Dear colleague,

The Thomas--Fermi energy of a neutral atom follows from two relations among its three parts and from one number, the initial slope of the screening function. I shall derive the two relations, show that the chemical potential of the neutral atom vanishes, compute the slope, and then evaluate the result for zinc.

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that energies are in hartree and lengths in bohr. The zero of energy has all particles at rest and infinitely far apart. There are four premises. First, the nucleus is a fixed point charge $Z$ at the origin, and the electrons are nonrelativistic, with a number density $n(\mathbf r)\ge0$ whose integral $N$ is a real number in the range $0<N\le Z$. Second, each volume element has the kinetic energy of a uniform, spin-unpolarized Fermi gas of the local density. Third, the electrons repel one another as a classical charge cloud, without exchange or correlation. Fourth, the ground state is the density that minimizes the total energy at fixed $N$.

To put the second premise into a formula, fill the plane-wave states up to the wave number $k_F$ with two electrons each. The density is then $n=k_F^3/(3\pi^2)$, and the kinetic energy per unit volume is
\begin{equation}
\frac{1}{\pi^2}\int_0^{k_F}\frac{k^2}{2}\,k^2\,dk=\frac{k_F^5}{10\pi^2}=C_F\,n^{5/3},
\qquad C_F=\frac{3}{10}(3\pi^2)^{2/3}.
\end{equation}
The energy functional is therefore $E[n]=T+V_{ne}+V_{ee}$, with
\begin{align}
T&=C_F\int n^{5/3}\,d^3r,\nonumber\\
V_{ne}&=-Z\int\frac{n(\mathbf r)}{r}\,d^3r,\label{parts}\\
V_{ee}&=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.\nonumber
\end{align}
By the existence theorem of Lieb and Simon, this functional has a unique minimizing density for $N\le Z$, and the three terms are finite there. A rotation about the nucleus leaves the functional unchanged, so the unique minimizer is spherical. From here on $T$, $V_{ne}$, $V_{ee}$ and $E$ denote the values at this minimizer.

\medskip\noindent\textbf{The Euler equation and its integral.}
The electrostatic potential of nucleus and cloud together is
\begin{equation}
\phi(\mathbf r)=\frac{Z}{r}-\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\label{phi}
\end{equation}
and an electron has the potential energy $-\phi$. A small change $\delta n$ changes the energy by $\int(\tfrac53C_Fn^{2/3}-\phi)\,\delta n\,d^3r$; the factor $\tfrac12$ of $V_{ee}$ has dropped out because the density occurs there twice. I impose the particle number with a Lagrange multiplier $\mu$, the chemical potential, and minimize $E-\mu N$. Where $n>0$, the variation may have either sign, and so $\tfrac53C_Fn^{2/3}-\phi=\mu$. Where $n=0$, the variation cannot be negative, and the condition becomes $-\phi\ge\mu$. Both cases are contained in the Euler equation
\begin{equation}
\frac53C_F\,n^{2/3}=\frac12(3\pi^2n)^{2/3}=\max(\phi+\mu,\,0).
\label{euler}
\end{equation}

Now multiply by $n$ and integrate over space. Regions with $n=0$ contribute nothing, so the right side may be replaced by $\phi+\mu$ under the integral. Equations (\ref{parts}) and (\ref{phi}) give $\int n\phi\,d^3r=-V_{ne}-2V_{ee}$, and we obtain the first relation,
\begin{equation}
\frac53T+V_{ne}+2V_{ee}=\mu N.
\label{first}
\end{equation}

\medskip\noindent\textbf{The virial theorem.}
For the second relation, compress the minimizer uniformly:
\begin{equation}
n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),\qquad\lambda>0.
\end{equation}
The substitution $\mathbf s=\lambda\mathbf r$ shows that $n_\lambda$ holds $N$ electrons for every $\lambda$, so each member of this family competes in the minimization. In the kinetic term, $n_\lambda^{5/3}$ supplies $\lambda^5$ and the volume element $\lambda^{-3}$. In each Coulomb term the factors from the densities cancel those from the volume elements, and the inverse distance supplies one factor $\lambda$. Hence
\begin{equation}
E[n_\lambda]=\lambda^2T+\lambda\,(V_{ne}+V_{ee}).
\end{equation}
This function has its minimum at $\lambda=1$, where its derivative must vanish:
\begin{equation}
2T+V_{ne}+V_{ee}=0,\qquad\text{that is,}\qquad E=-T.
\label{virial}
\end{equation}

Insert $V_{ee}=-2T-V_{ne}$ from (\ref{virial}) into (\ref{first}). The result is $-\tfrac73T-V_{ne}=\mu N$, and therefore
\begin{equation}
E=-T=\frac37\,(V_{ne}+\mu N),\qquad
V_{ee}=\frac17\,(6\mu N-V_{ne}).
\label{general}
\end{equation}
You can use these formulas for positive ions as well as for neutral atoms, since the steps so far hold throughout $0<N\le Z$.

\medskip\noindent\textbf{The neutral atom.}
Let $N=Z$. By Newton's shell theorem, a shell of radius $r'$ acts at $r>r'$ as if its charge sat at the origin, and it produces a constant potential at $r<r'$. Writing the nuclear charge in (\ref{phi}) as $Z=\int n\,d^3r'$, we see that the shells inside $r$ cancel their share of it, which leaves
\begin{equation}
r\,\phi(r)=\int_{r'>r}n(r')\left(1-\frac{r}{r'}\right)d^3r'.
\label{shell}
\end{equation}
Thus $\phi$ is continuous and non-negative for $r>0$. The product $r\phi$ tends to $Z$ at the nucleus, and it tends to zero at infinity because it cannot exceed the number of electrons outside $r$.

These properties fix $\mu$. If $\mu$ were positive, (\ref{euler}) would make the density approach a positive constant at large $r$, and $N$ would be infinite. If $\mu$ were negative, $\phi+\mu$ would be negative at large $r$, and there would be a smallest radius $R>0$ beyond which the density vanishes. Equation (\ref{shell}) would then give $\phi(R)=0$. By continuity $\phi+\mu$ would be negative in a layer just inside $R$, so the density would vanish there too, contrary to the choice of $R$. We conclude that $\mu=0$, and (\ref{general}) becomes
\begin{equation}
E=\frac37V_{ne},\qquad T:V_{ne}:V_{ee}=3:-7:1.
\label{ratios}
\end{equation}
The ratios are the same for every $Z$, and the whole energy is known once we have $V_{ne}$.

\medskip\noindent\textbf{The dependence on nuclear charge.}
With $\mu=0$ and $\phi\ge0$, the Euler equation gives $n=(2\phi)^{3/2}/(3\pi^2)$. Poisson's equation for $r>0$ then reads
\begin{equation}
\frac1r\frac{d^2(r\phi)}{dr^2}=4\pi n=\frac{2^{7/2}}{3\pi}\,\phi^{3/2}.
\label{poisson}
\end{equation}
Introduce the screening function $\chi$ and a length $b$ through $\phi=Z\chi(x)/r$ and $r=bx$. With primes on $\chi$ denoting derivatives with respect to $x$, (\ref{poisson}) turns into $\chi''=(2^{7/2}/3\pi)\,Z^{1/2}b^{3/2}\,\chi^{3/2}x^{-1/2}$. The prefactor equals one if we choose
\begin{equation}
b=\beta Z^{-1/3},\qquad\beta=\frac12\left(\frac{3\pi}{4}\right)^{2/3}=0.88534.
\label{length}
\end{equation}
The limits of $r\phi$ found above supply the boundary conditions, and we arrive at the Thomas--Fermi equation
\begin{equation}
\chi''=\frac{\chi^{3/2}}{\sqrt x},\qquad\chi(0)=1,\qquad\chi(\infty)=0.
\label{tf}
\end{equation}
The right side increases with $\chi$, so the difference of two solutions has the same sign as its own second derivative. Such a difference can have neither a positive maximum nor a negative minimum at an interior point; if it vanishes at both ends, it vanishes everywhere. The solution of (\ref{tf}) is therefore unique, and its initial slope defines a number $B=-\chi'(0)$ that does not depend on $Z$.

By (\ref{poisson}), the number of electrons in a shell is $4\pi r^2n\,dr=Zx\chi''\,dx$. Since $\chi$ is convex and tends to zero, $\chi'$ tends to zero at infinity, and
\begin{equation}
V_{ne}=-\frac{Z^2}{b}\int_0^\infty\chi''\,dx=-\frac{BZ^2}{b}.
\label{vne}
\end{equation}
Combining (\ref{ratios}), (\ref{length}) and (\ref{vne}) gives the result:
\begin{equation}
E=-\frac37\,\frac{BZ^2}{b}=-c\,Z^{7/3},\qquad
c=\frac{3B}{7\beta}=\frac67\left(\frac{4}{3\pi}\right)^{2/3}B.
\label{result}
\end{equation}
You can read the exponent from (\ref{vne}): one power of $Z$ comes from the nuclear charge, one from the number of electrons, and one third of a power from their mean inverse distance to the nucleus, $\langle1/r\rangle=B/b$.

The factor $3/7$ can be checked without the scaling argument. For this I use Sommerfeld's asymptotic law, by which the solution of (\ref{tf}) obeys $\chi\sim144/x^3$ at large $x$; integrating $\chi''$ then gives $\chi'\sim-432/x^4$. Differentiation and use of (\ref{tf}) verify the identity
\begin{equation}
\frac{d}{dx}\left[\chi\chi'-x\chi'^2+\frac45\sqrt x\,\chi^{5/2}\right]=\frac75\,\frac{\chi^{5/2}}{\sqrt x}.
\end{equation}
The bracket equals $-B$ at the origin and vanishes at infinity, so $\int_0^\infty\chi^{5/2}x^{-1/2}dx=5B/7$. The Euler equation with $\mu=0$ now yields
\begin{equation}
T=\frac35\int n\phi\,d^3r=\frac35\,\frac{Z^2}{b}\int_0^\infty\frac{\chi^{5/2}}{\sqrt x}\,dx=\frac37\,\frac{BZ^2}{b},
\end{equation}
in agreement with (\ref{virial}) and (\ref{result}).

\medskip\noindent\textbf{The slope.}
To compute $B$, I reduce (\ref{tf}) to first order with Majorana's variables
\begin{equation}
t=\left(\frac{x^3\chi}{144}\right)^{1/6},\qquad
u=-\left(\frac{16}{3}\right)^{1/3}\frac{\chi'}{\chi^{4/3}}.
\end{equation}
At the nucleus $t=0$ and $u=(16/3)^{1/3}B$, while Sommerfeld's law gives $t\to1$ and $u\to1$ at infinity. The function $\lambda^3\chi(\lambda x)$ solves the same differential equation with the initial value $\lambda^3$, so by the comparison argument used for uniqueness it increases with $\lambda$. Hence $x^3\chi$ increases with $x$, and $t$ can serve as the independent variable. Differentiating the definitions and using (\ref{tf}), we find
\begin{equation}
x\frac{dt}{dx}=\frac t2\,(1-t^2u),\qquad x\frac{du}{dx}=4t\,(tu^2-1),
\label{flow}
\end{equation}
and the quotient of these equations is
\begin{equation}
(1-t^2u)\,\frac{du}{dt}=8\,(tu^2-1).
\label{maj}
\end{equation}

Linearized about $t=u=1$, with $\ln x$ as the variable, the system (\ref{flow}) has the eigenvalues $(7\pm\sqrt{73})/2$. Our solution approaches this point as $x$ grows, so it follows the eigenvector of the negative eigenvalue, on which $du/dt=-(9-\sqrt{73})$. By the stable-manifold theorem for an analytic system, $u$ has a power series there:
\begin{equation}
u=\sum_{m=0}^\infty a_m(1-t)^m,\qquad a_0=1,\qquad a_1=9-\sqrt{73}.
\end{equation}
Let $w_m=\sum_{k=0}^m a_ka_{m-k}$ be the coefficients of $u^2$. Comparing the terms in $(1-t)^m$ in (\ref{maj}) gives, for $m\ge1$,
\begin{equation}
(m+1)(w_{m+1}-2a_{m+1})-2(m+8)\,w_m+(m+15)\,w_{m-1}=0.
\end{equation}
The coefficient $a_{m+1}$ cancels from the first term. For $m=1$ the relation is $a_1^2-18a_1+8=0$, which our $a_1$ satisfies. For $m\ge2$ it is linear in $a_m$ and gives the coefficients in turn: $a_2=0.30446$, $a_3=0.22218$, $a_4=0.16821$, and so on.

I evaluate the series at $t=0$ with diagonal Pad\'e approximants, the ratios of two polynomials of degree $L$ that reproduce it through the order $2L$. Nuttall's formula for these approximants gives the estimates
\begin{equation}
B_L=\left(\frac{3}{16}\right)^{1/3}\left(1+\mathbf v^{\mathsf T}M^{-1}\mathbf v\right),\qquad
v_i=a_i,\qquad M_{ij}=a_{i+j-1}-a_{i+j},
\end{equation}
with $i,j=1,\dots,L$. They are $B_5=1.58790$, $B_6=1.58804$ and $B_7=1.58807$; the last two differ by less than one part in $10^4$. Taking $B_7$ for $B$ in (\ref{result}), we have
\begin{equation}
B=1.588,\qquad E=-0.7687\,Z^{7/3}\ \text{hartree}.
\label{number}
\end{equation}
Within the four premises this holds for a neutral atom of any $Z$. The limit theorem of Lieb and Simon states that, for a neutral atom with a fixed point nucleus, the ratio of the nonrelativistic Schr\"odinger ground-state energy to the Thomas--Fermi energy tends to one as $Z\to\infty$. The number $-c$ is consequently also the coefficient of the leading term of that energy at large $Z$.

\medskip\noindent\textbf{Zinc.}
For the free neutral zinc atom, $N=Z=30$, and I take the Hartree--Fock energy $E_{\rm HF}=-1777.8$ hartree as the given value for comparison. Equation (\ref{length}) gives $b=0.2849$ bohr, so that $\langle1/r\rangle=5.574$ bohr$^{-1}$. Equations (\ref{vne}) and (\ref{ratios}) then give, in hartree,
\begin{align}
T&=2149.8, & V_{ne}&=-5016.2,\nonumber\\
V_{ee}&=716.6, & E&=-2149.8.
\end{align}
In your units, the work needed to remove all the electrons of this model atom is $-E=58.5$ keV. The Hartree--Fock value corresponds to $-E_{\rm HF}/Z^{7/3}=0.6357$, against $c=0.7687$ in (\ref{number}). The Thomas--Fermi energy of zinc thus lies 372 hartree below the Hartree--Fock energy, and exceeds it in magnitude by 20.9 percent.

The compression factor $\lambda$ of the virial argument is varied in the figure, which shows the energy $E[n_\lambda]$ of zinc and its three parts at fixed $N=Z=30$. The kinetic term grows as $\lambda^2$ and the two Coulomb terms are linear in $\lambda$, so their sum has its minimum at $\lambda=1$, where the parts stand in the ratios $3:-7:1$. This minimum, $E=-T=-2149.8$ hartree, lies below the horizontal line that marks the Hartree--Fock energy.

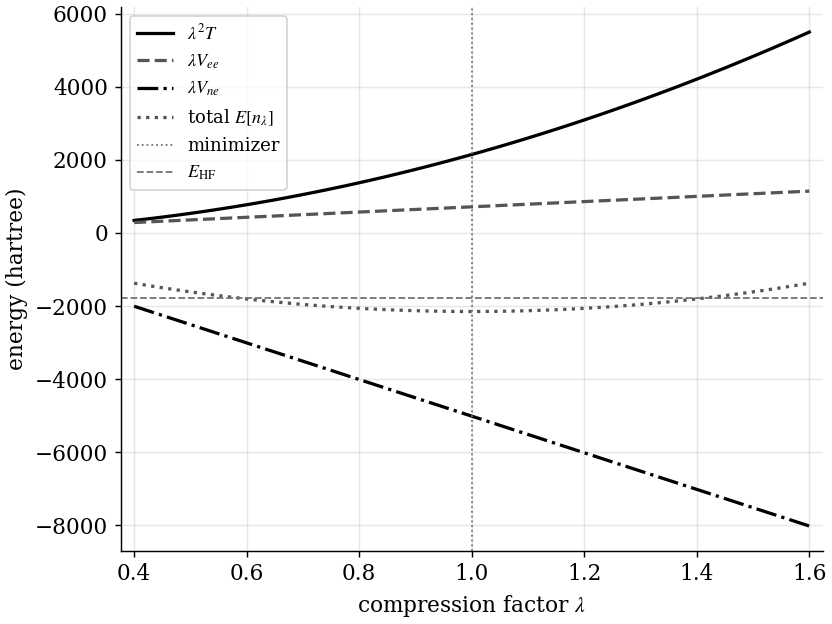

\medskip\noindent With best regards.